Three open orbitals 2s, 2p, 3s: one quartet and two doublets

1. Premises and conventions

I treat the boron configuration 1s² 2s 2p 3s. My premises are these.

(i) The Hamiltonian is spin-free: H = Σ_i h(i) + Σ_{i<j} g(i,j), where h holds the kinetic energy and the attraction by a fixed point nucleus, and g(i,j) = e²/(4πε₀ r_ij).
(ii) One set of orthonormal orbitals serves all terms. H is diagonalised within the single configuration.
(iii) 1s is doubly occupied. The three open orbitals are a = 2s, b = 2p with m = +1, and c = 3s. Each holds one electron.

A letter without a bar means spin α, a letter with a bar (ā) means spin β. I write |a b c| for the normalised five-electron determinant with spin orbitals in the order 1s, 1s̄, a, b, c. The core is understood in the symbol. For two orbitals i and j I define

J_ij = ∫∫ |i(1)|² g(1,2) |j(2)|² dV₁ dV₂,
K_ij = ∫∫ i*(1) j(1) g(1,2) j*(2) i(2) dV₁ dV₂.

K_ij is positive. With ρ = j* i and its Fourier transform ρ̃(k) = ∫ ρ exp(−ik·r) dV, the transform e²/(ε₀k²) of the Coulomb interaction gives

K_ij = (e²/ε₀) ∫ |ρ̃(k)|²/k² d³k/(2π)³ > 0,

since ρ is not zero everywhere for the orbitals taken here.

2. Which terms occur

The s orbitals have m = 0, so M_L equals the m of the p electron. It takes the values 1, 0, −1 once for each assignment of the spins. Hence L = 1 for every term. The parity is odd because one open electron has odd l.

For the spins I count states. N singly occupied orbitals carry N free spins. A state with projection M_S has N/2 − M_S spins β, so there are C(N, N/2 − M_S) such assignments. Every multiplet with S ≥ M_S ≥ 0 contributes one state to this number. Subtracting the count at M_S = S + 1 from the count at M_S = S leaves the multiplets of spin S:

n(S) = C(N, N/2 − S) − C(N, N/2 − S − 1), with C(N, −1) = 0.

For N = 3 this gives n(3/2) = 1 and n(1/2) = 3 − 1 = 2. The terms are one ⁴P° and two ²P°. The spin states add up correctly: 4 + 2·2 = 8 = 2³.

H commutes with L and S, and the configuration space is closed under both. The energy of a term therefore does not depend on M_L or M_S, and I may work at M_L = 1 and M_S = 1/2. Three determinants belong there:

D₁ = |ā b c|, D₂ = |a b̄ c|, D₃ = |a b c̄|.

The two doublets have equal L, S and parity, so symmetry alone does not fix their combinations of determinants. A matrix has to be diagonalised.

3. Matrix elements

Let determinants D′ and D be built from the ordered products φ′₁(1)φ′₂(2)… and φ₁(1)φ₂(2)…. Because H is symmetric in the electrons, the antisymmetriser can be moved onto one side, and

⟨D′|H|D⟩ = Σ_P (−1)^P ⟨φ′₁(1)φ′₂(2)…|H|P φ₁(1)φ₂(2)…⟩,

where P permutes the electron labels and (−1)^P is its parity.

Diagonal elements. The identity permutation gives all one-electron energies and all J. A transposition gives −K for a pair of spin orbitals, provided their spins are parallel; otherwise the spin overlap vanishes. Longer permutations leave an overlap of two different orthogonal spin orbitals and give zero.

An open electron in orbital i meets one core electron of each spin. It gains 2J_{1s,i} − K_{1s,i}, whatever its own spin is. All spin-independent parts are collected in

Q = 2h_{1s} + J_{1s,1s} + Σ_i (h_i + 2J_{1s,i} − K_{1s,i}) + J_ab + J_ac + J_bc,

with i = a, b, c and h_i = ⟨i|h|i⟩. In D₁ the parallel open pair is b, c; in D₂ it is a, c; in D₃ it is a, b. Thus

H₁₁ = Q − K_bc, H₂₂ = Q − K_ac, H₃₃ = Q − K_ab.

Off-diagonal elements. D₁ and D₂ differ in two spin orbitals: ā, b in one, and a, b̄ in the other, at the same two places. One-electron operators cannot connect them. For the interaction, the identity permutation gives zero because the spins at each place disagree. The transposition brings b̄ against ā and a against b, so the spins now agree, and the element is

H₁₂ = −∫∫ a*(1) b*(2) g(1,2) b(1) a(2) dV₁ dV₂ = −K_ab.

The same argument gives H₁₃ = −K_ac and H₂₃ = −K_bc. The unchanged spin orbitals stand at the same places in both determinants, so no further sign arises. The matrix is

H = Q·1 − M,

        | K_bc  K_ab  K_ac |
M =     | K_ab  K_ac  K_bc |
        | K_ac  K_bc  K_ab |

4. The quartet

Each row of M has the same sum, K_ab + K_ac + K_bc. The vector (1, 1, 1)/√3 is therefore an eigenvector, with energy

E(⁴P°) = Q − (K_ab + K_ac + K_bc).

That this is the quartet follows from the lowering operator: S₋|a b c| = ħ(D₁ + D₂ + D₃). The core adds nothing, since lowering its α electron would put 1s̄ into the determinant twice. As a check, |a b c| has three parallel open pairs, and its diagonal energy is the same expression.

5. The two doublets

A doublet with M_S = 1/2 is annihilated by S₊. Each D_i is turned by S₊ into ħ|a b c|, so a combination Σ c_i D_i is a doublet when c₁ + c₂ + c₃ = 0. I choose two orthonormal vectors in this plane according to the spin of the pair 2s, 2p:

T = (D₁ + D₂ − 2D₃)/√6,
X = (D₂ − D₁)/√2.

In T the pair a, b is a triplet: |a b̄| + |ā b| is its M = 0 component, and it goes with c in spin α, while the M = 1 component goes with c̄. In X the pair is a singlet, because |a b̄| − |ā b| is antisymmetric under exchange of the spins attached to a and b.

The elements of M follow by inserting the coefficients:

⟨X|M|X⟩ = (K_bc + K_ac − 2K_ab)/2,
⟨T|M|T⟩ = (K_bc + K_ac + 4K_ab + 2K_ab − 4K_ac − 4K_bc)/6 = K_ab − (K_ac + K_bc)/2.

For the mixed element I first form M applied to the coefficients of T. Its first two components are (K_bc + K_ab − 2K_ac)/√6 and (K_ab + K_ac − 2K_bc)/√6. The second minus the first, divided by √2, is

⟨X|M|T⟩ = 3(K_ac − K_bc)/√12 = (√3/2)(K_ac − K_bc).

With the abbreviations

A = K_ab − (K_ac + K_bc)/2, B = (√3/2)(K_ac − K_bc),

the doublet block in the order T, X reads

H = Q·1 − | A   B |
          | B  −A |

The matrix on the right has zero trace and determinant −(A² + B²). Its eigenvalues are ±Δ with Δ = √(A² + B²). Expanding,

A² + B² = K_ab² − K_ab(K_ac + K_bc) + (K_ac + K_bc)²/4 + 3(K_ac − K_bc)²/4
        = K_ab² + K_ac² + K_bc² − K_ab K_ac − K_ab K_bc − K_ac K_bc.

The last line is half the sum of the squared differences, so

E±(²P°) = Q ± Δ,
Δ = √{ [(K_ab − K_ac)² + (K_ac − K_bc)² + (K_bc − K_ab)²]/2 }.

For Δ > 0 I define an angle θ by cos 2θ = A/Δ and sin 2θ = B/Δ. Then

Ψ₋ = cos θ T + sin θ X with energy Q − Δ,
Ψ₊ = −sin θ T + cos θ X with energy Q + Δ.

The weight of the 2s2p triplet parent in the lower doublet is

w = cos²θ = (1 + A/Δ)/2.

If all three K are equal, Δ = 0 and the doublets coincide; any orthonormal pair in the doublet plane then serves.

6. A second route through spin exchange

The rules of section 3 hold for all eight spin assignments. A parallel pair i, j contributes −K_ij on the diagonal. An antiparallel pair contributes −K_ij between the determinant and its partner with those two spins interchanged. Both cases are covered by

H = Q − K_ab P_ab − K_ac P_ac − K_bc P_bc,

where P_ij interchanges the spins attached to orbitals i and j. In terms of these spins, P_ij = 1/2 + 2 s_i·s_j/ħ². Summing over the pairs gives

S²/ħ² = 9/4 + 2 Σ_{i<j} s_i·s_j/ħ² = 3/4 + P_ab + P_ac + P_bc.

For S = 3/2 the left side is 15/4, and the sum of the P is 3. Since no P exceeds 1, each P equals 1, and the quartet energy returns.

For S = 1/2 the left side is 3/4, so P_ab + P_ac + P_bc = 0. Let C be a cyclic permutation of the three spins. The product of two different interchanges is C or C⁻¹, and in the opposite order it is the other one. Every anticommutator of two different P is therefore C + C⁻¹. Squaring the vanishing sum gives

0 = 3 + 3(C + C⁻¹), hence C + C⁻¹ = −1 on the doublets.

The square of the exchange operator on the doublets is then

(Σ K_ij P_ij)² = K_ab² + K_ac² + K_bc² − K_ab K_ac − K_ab K_bc − K_ac K_bc = Δ².

Its eigenvalues can be +Δ or −Δ. The three P are related by relabelling the spins, so they have equal traces on the doublet space. Their sum is zero, so each trace is zero. Both signs therefore occur equally often, which confirms Q ± Δ for either M_S.

7. Consequences for the order of the terms

From the squared expressions,

(K_ab + K_ac + K_bc)² − Δ² = 3(K_ab K_ac + K_ab K_bc + K_ac K_bc) > 0.

The quartet lies below both doublets under the premises of section 1. The mean of the two doublet energies is Q, and its distance from the quartet is the sum of the three K.

The three energies do not change when the values of K_ab, K_ac and K_bc are permuted. The parent weight w does change in general, because A singles out the pair a, b. Term energies alone thus do not say which exchange integral belongs to which pair.

8. Reduction to radial integrals

I write each orbital as a real radial function R times a spherical harmonic, and define

G^k(i,j) = (e²/4πε₀) ∫∫ R_i(r₁)R_j(r₁) [r_<^k/r_>^(k+1)] R_i(r₂)R_j(r₂) r₁² r₂² dr₁ dr₂,

where r_< and r_> are the smaller and the larger of r₁ and r₂. The expansion of the interaction is

1/r₁₂ = Σ_k [r_<^k/r_>^(k+1)] [4π/(2k + 1)] Σ_q Y_kq*(1) Y_kq(2).

For an s and a p orbital the angular integral at each electron contains Y₀₀ = 1/√(4π) and one Y₁m. Orthogonality selects k = 1 and q = m, up to the conjugation convention, and leaves 1/√(4π) at each electron. The angular factor is (4π/3)/(4π) = 1/3, for every m. For two s orbitals k = 0 is selected, and the factor is 1. So

K_ab = G¹(2s,2p)/3, K_ac = G⁰(2s,3s), K_bc = G¹(2p,3s)/3.

9. Numerical illustration for 1s² 2s 2p 3s

I use a model of the boron configuration with assumed radial integrals:

G¹(2s,2p) = 6 eV, G⁰(2s,3s) = 0.4 eV, G¹(2p,3s) = 0.3 eV (all three assumed).

The exchange integrals become

K_ab = 2 eV, K_ac = 0.400 eV, K_bc = 0.100 eV.

The elements of the doublet block are

A = 1.75 eV, B = 0.260 eV, and Δ = 1.769 eV.

Relative to Q the terms lie at

⁴P°:          −2.500 eV
lower ²P°:    −1.769 eV
upper ²P°:    1.769 eV

The lower doublet is 0.731 eV above the quartet, and the doublets are 3.538 eV apart. The triplet-parent weight in the lower doublet is w = 0.9946; the singlet parent has the remaining 0.00542.

Without the element B, the doublets would lie at Q ∓ A. Mixing pushes each outward by Δ − A = 0.0192 eV. These energies and weights belong to the model with the assumed integrals.

The plot below shows the term energies relative to Q as G¹(2s,2p) varies over a range below the 6 eV used above, with G⁰(2s,3s) = 0.4 eV and G¹(2p,3s) = 0.3 eV held fixed. Without B the two doublets would cross at G¹(2s,2p) = 0.750 eV, where A = 0; with B they stay apart, by 2B = 0.520 eV at that point. The quartet lies below both doublets throughout, and away from the crossing the doublets approach the lines ±A.

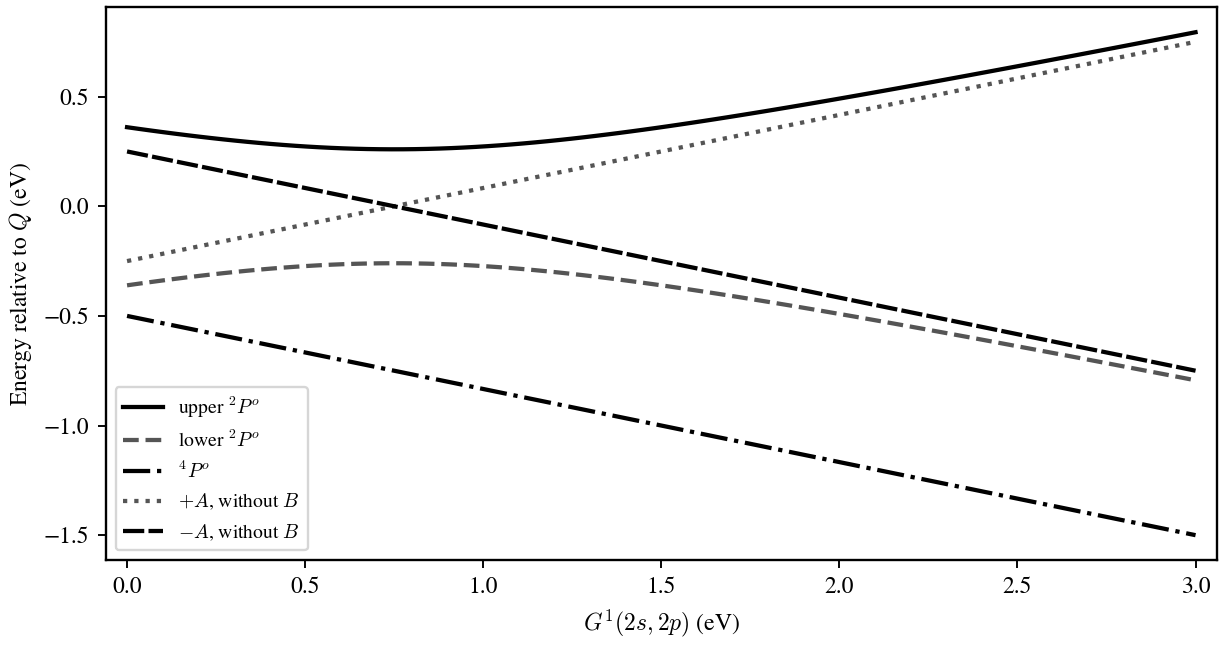

